Critical ionisation for phase-matched harmonic generation

A gas that converts an infrared driver into extreme-ultraviolet harmonics contains neutral molecules and free electrons. With the neutral response assumed below, the neutrals slow the phase of the driver relative to that of the harmonic, and the electrons advance it relative to that of the harmonic. At one ionised fraction the two effects cancel, and the harmonic light from all parts of the gas adds in phase. The derivation finds this fraction in terms of the driver wavelength, the gas density and the neutral index difference at that density.

1. Premises and conventions

The driver is a monochromatic plane wave of angular frequency ω and vacuum wavelength λ = 2πc/ω. Waves are written as exp[i(kz − ωt)], so a larger k means a slower phase velocity. The harmonic has the integer order q > 1 and the angular frequency qω.

The following premises hold throughout.

(a) The gas fills the length 0 ≤ z ≤ L uniformly. Before ionisation it has N molecules per unit volume. A fraction x of them has lost one electron each, so there are (1 − x)N neutrals and xN free electrons per unit volume. The fraction x is constant in time and space.

(b) The driver amplitude is the same at every z, and the gas does not absorb the harmonic.

(c) The gas is dilute: the susceptibilities of its components add, and their sum is so small that the index is kept to first order in it.

(d) The free electrons are non-relativistic and collisionless, and the magnetic force on them is dropped. The response of the ions is set to zero.

(e) The index of the neutral gas at density N is n₀(ω) at the driver and n₀(qω) at the harmonic. The difference

Δn = n₀(ω) − n₀(qω)

is positive.

Geometric phase, which comes from focusing or guiding, is left out at first. Section 6 restores it for the driver in order to show why the fraction found here is a critical one.

2. Why the wave numbers must match

Let k₁ be the wave number of the driver in the gas and k_q that of the harmonic. At position z the driver has the same waveform as at z = 0, delayed by τ = k₁z/ω. A molecule at z therefore responds as one at z = 0 does, but later by τ. The component of its response at frequency qω varies as

exp[−iqω(t − τ)] = exp[i(qk₁z − qωt)].

The source of the harmonic thus carries the spatial phase qk₁z.

A slice of thickness dz at z emits a harmonic contribution A dz with this phase, where A is the same for all slices by premises (a) and (b). The contribution then travels the remaining distance L − z and gains the phase k_q(L − z). Adding all slices gives the field at the exit, apart from the common time factor:

E_q = A exp(ik_qL) ∫₀ᴸ exp(iΔk z) dz, with Δk = qk₁ − k_q.

The integral equals [exp(iΔkL) − 1]/(iΔk). Its squared magnitude is 4 sin²(ΔkL/2)/Δk², so

|E_q|² = |A|² L² [sin(ΔkL/2)/(ΔkL/2)]².   (1)

The magnitude of the integral cannot exceed L, because the integrand has magnitude 1. It reaches L at Δk = 0. For a fixed source strength A, the condition for the largest harmonic output is therefore

Δk = 0.   (2)

With k₁ = n(ω)ω/c and k_q = n(qω)qω/c, where n is the index of the partly ionised gas, the mismatch becomes

Δk = (2πq/λ)[n(ω) − n(qω)].   (3)

Phase matching thus asks for equal indices at the two frequencies.

3. The index contribution of free electrons

Let e > 0 be the elementary charge and m the electron mass. In a field E = E₀ cos ωt, the displacement ξ of a free electron obeys

m d²ξ/dt² = −eE.

The oscillating solution is ξ = eE/(mω²), since two time derivatives multiply it by −ω². The dipole moment of the electron is

−eξ = −e²E/(mω²).

The minus sign says that the dipole opposes the field. With xN electrons per unit volume, the polarisation divided by ε₀E gives the electron susceptibility

χ_e(ω) = −xN e²/(ε₀mω²).

The classical electron radius is r_e = e²/(4πε₀mc²), so e²/(ε₀m) = 4πr_e c². Inserting this and ω = 2πc/λ gives

χ_e(ω) = −xN r_e λ²/π.

The index is n = √(1 + χ), which is 1 + χ/2 to first order. The electrons therefore change the index at the driver by −xη, where

η = N r_e λ²/(2π).   (4)

The quantity η is the index reduction that the electrons would cause if every molecule were singly ionised. At the harmonic the vacuum wavelength is λ/q, so the electrons change the index there by −xη/q².

4. The balance of neutrals and electrons

The neutral susceptibility is proportional to the number of neutrals. To first order, the neutral contribution to the index is therefore (1 − x) times its value in the un-ionised gas. The two indices are

n(ω) = 1 + (1 − x)[n₀(ω) − 1] − xη,

n(qω) = 1 + (1 − x)[n₀(qω) − 1] − xη/q².

Subtracting the second from the first gives

n(ω) − n(qω) = (1 − x)Δn − xη(1 − 1/q²).   (5)

The right-hand side falls linearly with x. It equals Δn > 0 at x = 0 and −η(1 − 1/q²) < 0 at x = 1, so it has one zero between these ends. Setting it to zero and collecting the terms in x gives

x_q = Δn/[Δn + η(1 − 1/q²)].   (6)

Now drop the free-electron dispersion at the harmonic, which is the term η/q². The balance becomes

(1 − x)Δn = xη,   (7)

and its solution is the critical ionised fraction

x_c = 1/(1 + η/Δn) = 1/[1 + N r_e λ²/(2πΔn)].   (8)

If the neutral dispersion at the harmonic is dropped as well, n₀(qω) = 1 and Δn becomes n₀(ω) − 1. The form of equation (8) stays the same.

The error made by dropping η/q² follows from equations (6) and (8):

x_q/x_c − 1 = (η/q²)/[Δn + η(1 − 1/q²)].

Removing the positive Δn from the denominator makes the right-hand side larger. Hence

0 < x_q/x_c − 1 < 1/(q² − 1).   (9)

The simplified fraction lies below x_q, and the relative difference is bounded by the harmonic order alone.

5. What the result says about density and tolerance

Equation (7) can be written as a ratio of electrons to neutrals:

x_c/(1 − x_c) = Δn/η.

Both Δn and η are proportional to N. Write Δn = aN and η = bN, with b = r_eλ²/(2π). Then

x_c = 1/(1 + b/a),

and the density has cancelled. Changing the gas pressure at fixed temperature does not move x_c. An index difference quoted at one density must, however, be combined with that same density in equation (8).

The mismatch away from the critical fraction follows from equations (3) and (5), again without the η/q² term:

Δk = (2πq/λ)[Δn − x(Δn + η)].

Since Δn + η = Δn/x_c by equation (8), this is

Δk = (2πqΔn/λ)(1 − x/x_c).   (10)

Below x_c the neutrals dominate and Δk is positive. Above x_c the electrons dominate and Δk is negative.

The coherence length is defined here as the length over which the phase slips by π:

L_coh = π/|Δk| = L₀/|1 − x/x_c|, with L₀ = λ/(2qΔn).   (11)

L₀ is the coherence length of the un-ionised gas.

Equation (1) turns this into a tolerance on the ionised fraction. Put u = |Δk|L/2. For 0 < u < π/2, tan u > u, so the derivative of sin u/u, which is (u cos u − sin u)/u², is negative. The factor in equation (1) therefore falls steadily from 1 at u = 0 to 4/π² at u = π/2. The end of this range is |Δk|L = π, or L_coh = L. By equation (11) it is reached when

|x − x_c| = δ, with δ = x_c L₀/L.   (12)

For L > L₀, both limits x_c − δ and x_c + δ are positive. Between them the harmonic output at fixed A stays at or above 4/π² of its phase-matched value. Because L₀ is proportional to 1/N, doubling the density halves δ while x_c stays in place. Doubling the length also halves δ.

6. Why the fraction is critical

Suppose now that the geometry lowers the driver wave number by a constant g > 0, while the harmonic has no geometric term. For a Gaussian beam, the on-axis phase kz − arctan(z/z_R) gives g = 1/z_R at the focus, where z_R is the Rayleigh length. The source phase per unit length is then lowered by qg, and equation (10) becomes

Δk = (2πqaN/λ)(1 − x/x_c) − qg.   (13)

Setting this to zero and solving for the density gives

N = gλ/[2πa(1 − x/x_c)].   (14)

For x < x_c this is a positive density, so a suitable pressure restores phase matching. As x rises towards x_c, the required density grows without bound. For x ≥ x_c the first term of equation (13) is zero or negative, and Δk is negative at every density. No pressure can then match the phases. Under these premises x_c is the upper limit of the ionised fraction for pressure-tuned phase matching. With g = 0 it is the matching point itself.

7. Numerical illustration: hydrogen gas and an infrared driver

Take molecular hydrogen at 1 atm and 300 K with a driver of vacuum wavelength 1030 nm. The harmonic order is q = 77, which gives a harmonic wavelength of 13.4 nm. The gas length is L = 1 mm. The neutral index difference at this gas density is an assumed model parameter, Δn = 1.3 × 10⁻⁴. The results below are therefore those of the model gas.

Step 1: density. The ideal gas law gives N = p/(k_BT) = 2.45 × 10²⁵ m⁻³, where p is the pressure, T the temperature and k_B the Boltzmann constant.

Step 2: electron term. With r_e = 2.818 × 10⁻¹⁵ m, equation (4) gives η = 0.0116. The ratio to the neutral term is η/Δn = 89.5.

Step 3: critical fraction. Equation (8) gives

x_c = 1/(1 + 89.5) = 0.0110, or 1.10 %.

The corresponding electron density is x_cN = 2.70 × 10¹⁷ cm⁻³.

Step 4: check of the balance. The neutrals raise the index difference by (1 − x_c)Δn = 1.286 × 10⁻⁴, and the electrons lower it by x_cη = 1.286 × 10⁻⁴. The two cancel, as equation (7) requires.

Step 5: harmonic correction. Keeping the electron term at the harmonic raises the fraction by the relative amount x_q/x_c − 1 = 1.67 × 10⁻⁴. This lies below the bound 1/(q² − 1) = 1.687 × 10⁻⁴ from equation (9).

Step 6: coherence and tolerance. Equation (11) gives the following coherence lengths.

x = 0: L_coh = 51.4 µm
x = x_c/2: L_coh = 103 µm
x = 2x_c: L_coh = 51.4 µm

For the chosen gas length, equation (12) gives δ = 0.0568 %, in the same units as x_c. The ionised fraction must therefore lie between 1.05 % and 1.16 % for the harmonic output at fixed source strength to stay at or above 0.405 of its phase-matched value.

Step 6 is illustrated by the harmonic output at fixed source strength, from equations (1) and (10), plotted against the ionised fraction for gas lengths of 1 mm and 0.5 mm, each curve relative to its own phase-matched value. The gas is held at 1 atm and 300 K, with λ = 1030 nm, q = 77 and Δn = 1.3 × 10⁻⁴. Both curves peak at x_c, and the shorter gas has the wider peak, with its limits at the 4/π² level twice as far from x_c.

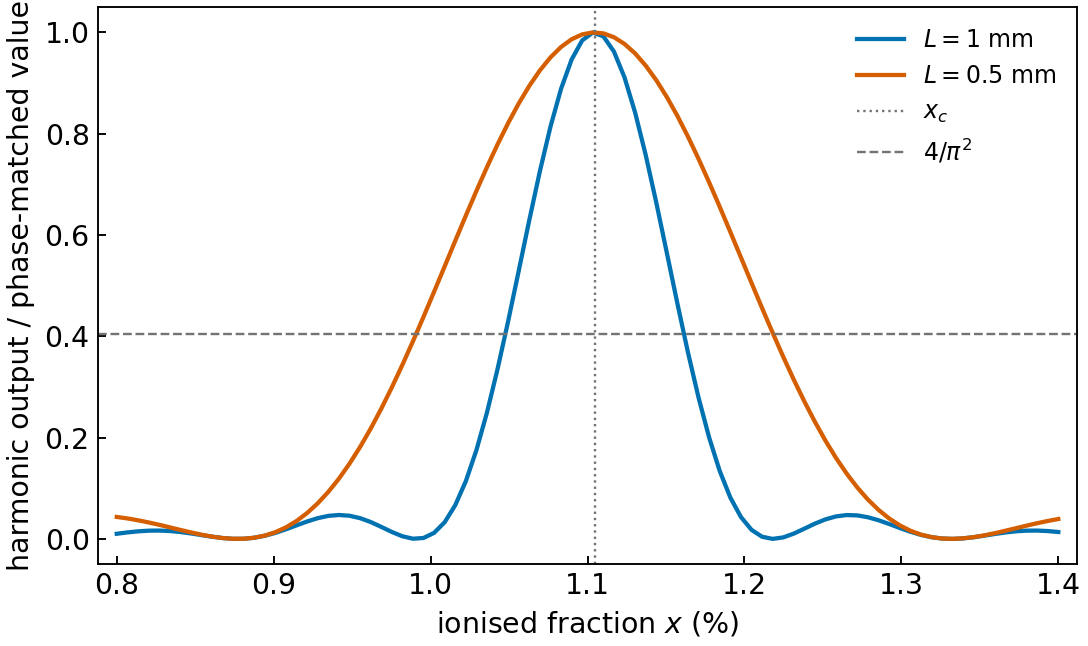

